# Where does the electron go?

A model atom has one outer electron, in an excited s state. An electric field of strength $F$ points along $+z$, so the force on the electron points along $-z$. The figure shows the calculated energy $E$ of this state for two versions of the atom's core. They differ in whether the nearest p level lies just below or just above the s level.

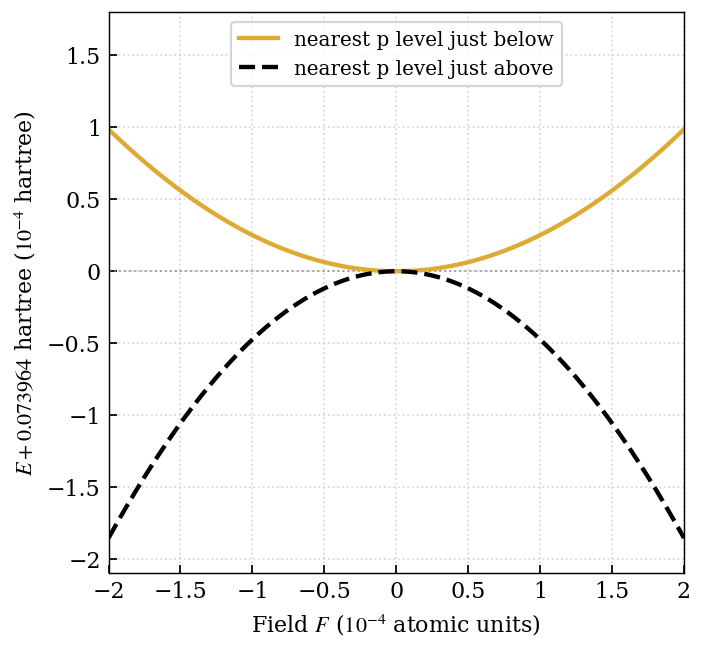

## Exercise

Let $\bar z$ be the electron's mean position along the field, measured from its value at $F=0$. A small increase $\mathrm dF$ in the field changes the energy by $\mathrm dE=\bar z\,\mathrm dF$. In atomic units, $\bar z$ comes out in bohr (1 bohr = 0.053 nm).

Estimate $\bar z$ for both versions at $F=1\times10^{-4}$. In each case, does the electron shift with the force or against it?

## Solution

The relation says that $\bar z$ is the slope of the energy curve. Near $F=1\times10^{-4}$ both curves are almost parabolas, and for a parabola the tangent at a midpoint is parallel to the chord. So join the points at $0.5$ and $1.5$ on the field axis. The powers of ten on the two axes cancel.

**Solid yellow curve.** Between these points it climbs by about one spacing of the horizontal grid lines:

$$\bar z\approx\frac{+0.5}{1.0}=+0.5\ \text{bohr}\approx+0.03\ \text{nm}.$$

The electron shifts **against** the force.

**Dashed black curve.** It drops by nearly two spacings, so $\bar z\approx-0.9$ bohr, or about $-0.05$ nm. This electron shifts **with** the force.

**Why the directions differ.** The field mixes the s state with the nearby p state, giving two lopsided electron clouds. The lower-energy mixture leans with the force, and its upper partner leans the other way. With the p level below, our state is the upper partner. More distant p levels above it pull the other way, but too weakly to reverse the shift.